# Minimum EOT at fixed leakage

## Statement and conventions

A capacitor dielectric of thickness $t$ and relative permittivity $k$ has the equivalent oxide thickness

$$\mathrm{EOT}=\frac{k_{\rm ox}}{k}\,t ,$$

where the convention sets $k_{\rm ox}$ = 3.9. EOT is thus the thickness of a layer with permittivity $k_{\rm ox}$ that has the same capacitance per area.

Electron energies are measured from the Fermi level of the emitting electrode. The conduction-band edge of the dielectric lies at $\phi_B>0$, an energy, and its effective mass is $m^*$. Current densities are magnitudes of the one-way flow from emitter to collector. The storage voltage $V$ is held fixed, with $k_{\rm B}T\ll eV\ll\phi_B$, so that the return flow is left out and the barrier top is treated as flat.

Two groups of electrons carry the leakage in this model. A beam at the Fermi level with normal incidence tunnels, and electrons with enough energy pass over the barrier:

$$J=J_{\rm tun}+J_{\rm th}\le J_{\max}.$$

With

$$\kappa=\frac{\sqrt{2m^*\phi_B}}{\hbar},\qquad A^*=\frac{e\,m^*k_{\rm B}^2}{2\pi^2\hbar^3},$$

both derivations below lead to

$$J_{\rm tun}=J_0\,e^{-2\kappa t},\qquad J_{\rm th}=A^*T^2e^{-\phi_B/k_{\rm B}T}. \tag{1}$$

Here $J_0$ does not depend on $t$; it is the tunnel current extrapolated to $t=0$ along the exponential law. The thermal current does not depend on $t$ either, so no thickness can lower it. A finite thickness meets the limit if $J_{\rm th}<J_{\max}$, that is, if

$$\boxed{\;\phi_B>k_{\rm B}T\,\ln\frac{A^*T^2}{J_{\max}}\;} \tag{2}$$

The tunnel current may then use the remainder $J_{\max}-J_{\rm th}$. Solving $J_0e^{-2\kappa t}=J_{\max}-J_{\rm th}$ for $t$, with $J_0>J_{\max}$, gives

$$\mathrm{EOT}_{\min}=\frac{k_{\rm ox}}{k}\,\frac{\hbar}{2\sqrt{2m^*\phi_B}}\,\ln\frac{J_0}{J_{\max}-J_{\rm th}} . \tag{3}$$

For $J_{\rm th}\ll J_{\max}$ this becomes

$$\boxed{\;\mathrm{EOT}_{\min}=\frac{k_{\rm ox}}{k}\,\frac{\hbar\,\ln(J_0/J_{\max})}{2\sqrt{2m^*\phi_B}}\;} \tag{4}$$

Among dielectrics with the same $J_0$, $\mathrm{EOT}_{\min}$ is inversely proportional to the figure of merit $k\sqrt{m^*\phi_B}$. It remains to derive the two currents in (1).

## First derivation: WKB and counting of states

**Tunnelling.** Let the barrier have smooth edges. Its height above the Fermi level is $U(x)$, with turning points at $x=0$ and $x=t$ where $U=0$, and a plateau $U=\phi_B$ between the edges. With $\kappa(x)=\sqrt{2m^*U(x)}/\hbar$, the Schrödinger equation reads $\psi''=\kappa(x)^2\psi$. The trial function

$$\psi=\kappa(x)^{-1/2}\exp\left(-\int_0^x\kappa(x')\,dx'\right)$$

has the second derivative

$$\psi''=\left[\kappa^2+\frac{3\kappa'^2}{4\kappa^2}-\frac{\kappa''}{2\kappa}\right]\psi .$$

It solves the equation where the last two terms are small against $\kappa^2$. On the plateau they vanish. Near the turning points the WKB connection formulas join this function to the travelling waves outside. For well-separated linear turning points they give the transmission probability

$$D=e^{-2\Theta},\qquad \Theta=\int_0^t\kappa(x)\,dx\gg1 .$$

Now let each edge be linear with width $w$, so that $\kappa(x)=\kappa\sqrt{x/w}$ on the first edge and its mirror image on the second. Each edge contributes $\tfrac23\kappa w$, and the plateau contributes $\kappa(t-2w)$:

$$\Theta=\kappa t-\tfrac23\kappa w .$$

An incident beam of current density $J_i$ therefore transmits

$$J_{\rm tun}=J_i\,e^{-2\Theta}=J_0\,e^{-2\kappa t},\qquad J_0=J_i\,e^{4\kappa w/3}.$$

The edges affect the prefactor, and the plateau fixes the decay with thickness.

**Thermal emission.** Let the wave vector $\mathbf k_\parallel$ parallel to the interface be conserved. An electron of total energy $E$ passes over the barrier if

$$E>\phi_B+\frac{\hbar^2k_\parallel^2}{2m^*}.$$

For motion along the normal, the velocity $\hbar^{-1}\partial E/\partial k_x$ cancels against the density of states, so that each value of $\mathbf k_\parallel$ and each spin carries the current $e\,f(E)\,dE/(2\pi\hbar)$. For $\phi_B\gg k_{\rm B}T$ the occupation is $f(E)=e^{-E/k_{\rm B}T}$. With unit transmission above the barrier,

$$J_{\rm th}=\frac{2e}{2\pi\hbar}\int\frac{d^2k_\parallel}{(2\pi)^2}\int_{\phi_B+\hbar^2k_\parallel^2/2m^*}^{\infty}e^{-E/k_{\rm B}T}\,dE .$$

The inner integral is $k_{\rm B}T\,e^{-\phi_B/k_{\rm B}T}e^{-\hbar^2k_\parallel^2/2m^*k_{\rm B}T}$. The remaining Gaussian integral is

$$\int\frac{d^2k_\parallel}{(2\pi)^2}\,e^{-\hbar^2k_\parallel^2/2m^*k_{\rm B}T}=\frac{m^*k_{\rm B}T}{2\pi\hbar^2}.$$

Their product gives

$$J_{\rm th}=\frac{e\,m^*(k_{\rm B}T)^2}{2\pi^2\hbar^3}\,e^{-\phi_B/k_{\rm B}T}=A^*T^2e^{-\phi_B/k_{\rm B}T}.$$

Both parts of (1) are established, and (2) to (4) follow.

## Second derivation: wave matching and detailed balance

**Tunnelling.** Let the barrier now be rectangular with abrupt edges, between two like electrodes of effective mass $m_c$ and Fermi wave number $q$ along the normal. The wave function is

$$\psi=\begin{cases}e^{iqx}+r\,e^{-iqx}, & x<0,\\ C\,e^{-\kappa x}+B\,e^{\kappa x}, & 0<x<t,\\ \tau\,e^{iq(x-t)}, & x>t.\end{cases}$$

As matching conditions, take $\psi$ and $\psi'/m$ to be continuous, where $m$ is the local mass. The probability current $\hbar\,\mathrm{Im}(\psi^*\psi'/m)$ is then continuous as well. Put $u=\kappa t$ and $\beta=\kappa m_c/(q m^*)$. The conditions at $x=t$ are

$$Ce^{-u}+Be^{u}=\tau,\qquad \beta\left(Be^{u}-Ce^{-u}\right)=i\tau ,$$

with the solution

$$C=\frac{\tau}{2}\left(1-\frac{i}{\beta}\right)e^{u},\qquad B=\frac{\tau}{2}\left(1+\frac{i}{\beta}\right)e^{-u}.$$

The conditions at $x=0$ are $1+r=C+B$ and $i(1-r)=\beta(B-C)$. Eliminating $r$ gives

$$2=C(1+i\beta)+B(1-i\beta).$$

Inserting $C$ and $B$ yields

$$\frac1\tau=\cosh u+\frac i2\left(\beta-\frac1\beta\right)\sinh u .$$

Since the electrodes are alike, the transmission probability is $D=|\tau|^2$, so

$$\frac1D=1+\frac14\left(\beta+\frac1\beta\right)^2\sinh^2u .$$

Define $G=16/(\beta+1/\beta)^2$ and $J_0=G J_i$. With $J_{\rm tun}=J_iD$, this relation becomes $4\sinh^2u=J_0/J_{\rm tun}-G$, or

$$e^{2\kappa t}=\frac{J_0}{J_{\rm tun}}-G+2-e^{-2\kappa t}. \tag{5}$$

Because $\beta+1/\beta\ge2$, one has $0<G\le4$. The last three terms of (5) together lie between $-3$ and $2$. For $J_0\gg J_{\rm tun}$ they drop out against the first term, and $J_{\rm tun}=J_0e^{-2\kappa t}$ follows.

**Thermal emission.** Consider the electrode in equilibrium with a thick layer of the dielectric. For $\phi_B\gg k_{\rm B}T$ the electrons in the conduction band form a Maxwell–Boltzmann gas of density

$$n=2\left(\frac{m^*k_{\rm B}T}{2\pi\hbar^2}\right)^{3/2}e^{-\phi_B/k_{\rm B}T}.$$

The number that reaches the electrode per area and time is

$$n\int_0^\infty v\,\sqrt{\frac{m^*}{2\pi k_{\rm B}T}}\;e^{-m^*v^2/2k_{\rm B}T}\,dv=n\sqrt{\frac{k_{\rm B}T}{2\pi m^*}} .$$

Let every arriving electron be absorbed. In equilibrium the electrode emits as many electrons as it absorbs, hence

$$J_{\rm th}=e\,n\sqrt{\frac{k_{\rm B}T}{2\pi m^*}}=\frac{e\,m^*(k_{\rm B}T)^2}{2\pi^2\hbar^3}\,e^{-\phi_B/k_{\rm B}T}.$$

The emission is set by the occupation of the electrode. It therefore keeps this value when the collector removes the emitted electrons and the electrode stays at temperature $T$. This is again the second part of (1), and (2) to (4) follow as before.

## What each route assumes

Both routes assume a parabolic band with mass $m^*$ in the barrier, a flat barrier top, and crossing without scattering or traps. Both restrict the current to the two groups of electrons named at the start.

| | First route | Second route |
|---|---|---|
| Barrier edges | smooth, $\kappa w\gg1$, with mass $m^*$ through the turning points | abrupt, with a mass step allowed; $\psi$ and $\psi'/m$ continuous |
| Tunnelling limit | $\Theta\gg1$ | $J_0\gg J_{\rm tun}$ |
| Prefactor $J_0$ | $J_i\,e^{4\kappa w/3}$ | $16J_i/(\beta+1/\beta)^2$ |
| Thermal emission | conserved $\mathbf k_\parallel$, an incident electrode state for each contributing $E$ and $\mathbf k_\parallel$, unit transmission | equilibrium gas in the dielectric, complete absorption at the electrode |

Complete absorption is a premise separate from the wave matching.

In both routes $J_0$ depends on $\kappa$. Ranking dielectrics by $k\sqrt{m^*\phi_B}$ thus needs the further premise that they share one value of $J_0$, besides $J_{\rm th}\ll J_{\max}$.

## Al₂O₃ as the low-permittivity, high-barrier reference

The reference is a model Al₂O₃ film with assumed permittivity $k$ = 9, assumed barrier $\phi_B$ = 3 eV and assumed mass $m^*$ = 0.3 free-electron masses. The assumed prefactor is $J_0$ = 10¹⁰ A/cm². The leakage limit is 10⁻⁷ A/cm² at 358.15 K.

These values give $\kappa$ = 4.86 nm⁻¹, a minimum thickness of 4.03 nm and $\mathrm{EOT}_{\min}$ = 1.75 nm. As a check on (4), the full matching formula with an assumed $\beta$ = 2 and the same $J_0$ is solved numerically for the thickness; it gives 4.03 nm.

The bound (2) requires $\phi_B$ above 0.971 eV. With the free-electron mass in $A^*$ it would be 1.01 eV.

Two comparison models, B and C, keep $m^*$ and $J_0$. Both have an assumed permittivity of 30, and their assumed barriers are 1.5 eV and 1 eV. Equation (3) gives:

| Model | $k$ | $\phi_B$ (eV) | $J_{\rm th}$ (A/cm²) | $\mathrm{EOT}_{\min}$ (nm) |
|---|---|---|---|---|
| Al₂O₃ reference | 9 | 3 | 2.82 × 10⁻³⁶ | 1.75 |
| B | 30 | 1.5 | 3.61 × 10⁻¹⁵ | 0.740 |
| C | 30 | 1 | 3.92 × 10⁻⁸ | 0.918 |

Model B has a figure of merit 2.36 times that of the reference, and its minimum EOT is smaller by the same factor. At the barrier of B, a permittivity of 12.7 would suffice to equal the reference.

Model C lies close to the thermal bound. Thermal emission takes the fraction 0.392 of its leakage limit, which adds 0.498 to the logarithm in (4). Equation (3) is therefore the one to use for C, and the figure of merit alone understates its minimum EOT.

Solving $J_0e^{-2\kappa t}=J_{\max}-J_{\rm th}$ for $t$, the step that leads to (3), means finding where the total leakage $J=J_{\rm tun}+J_{\rm th}$ falls to the limit. The figure shows $J$ from (1) against EOT for the three models, with $T$ = 358.15 K, $m^*$ = 0.3 free-electron masses and $J_0$ = 10¹⁰ A/cm² held fixed. Each curve crosses the line $J_{\max}$ at its $\mathrm{EOT}_{\min}$; beyond the crossing, C levels off just below the limit, while B falls much further before it reaches its thermal floor.

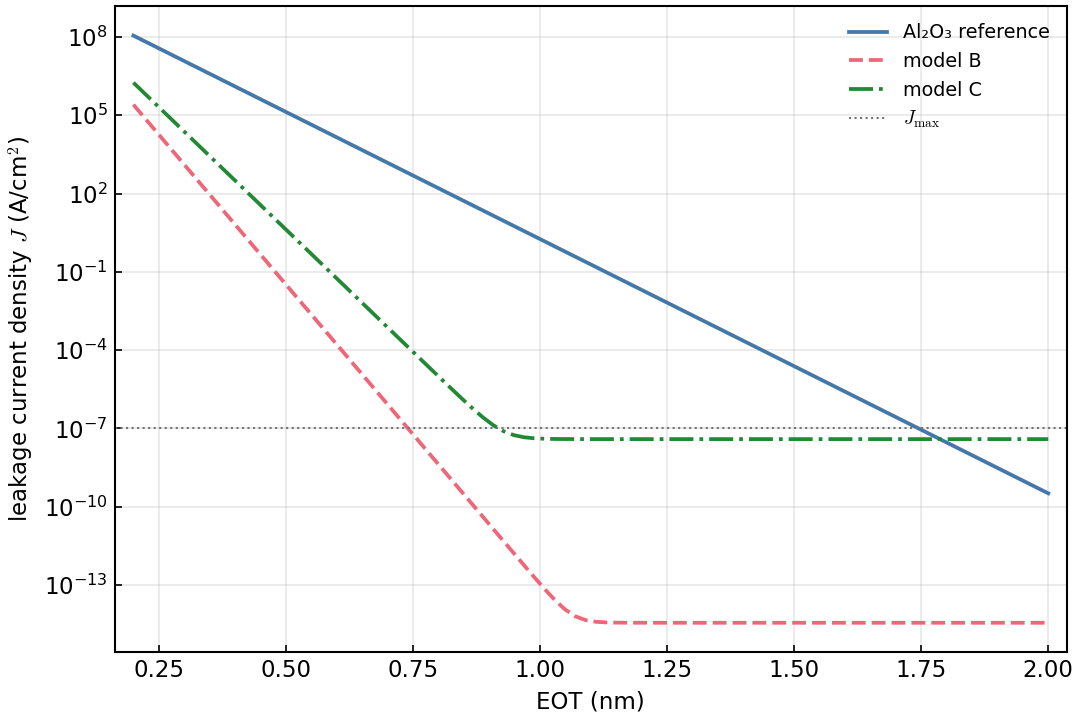

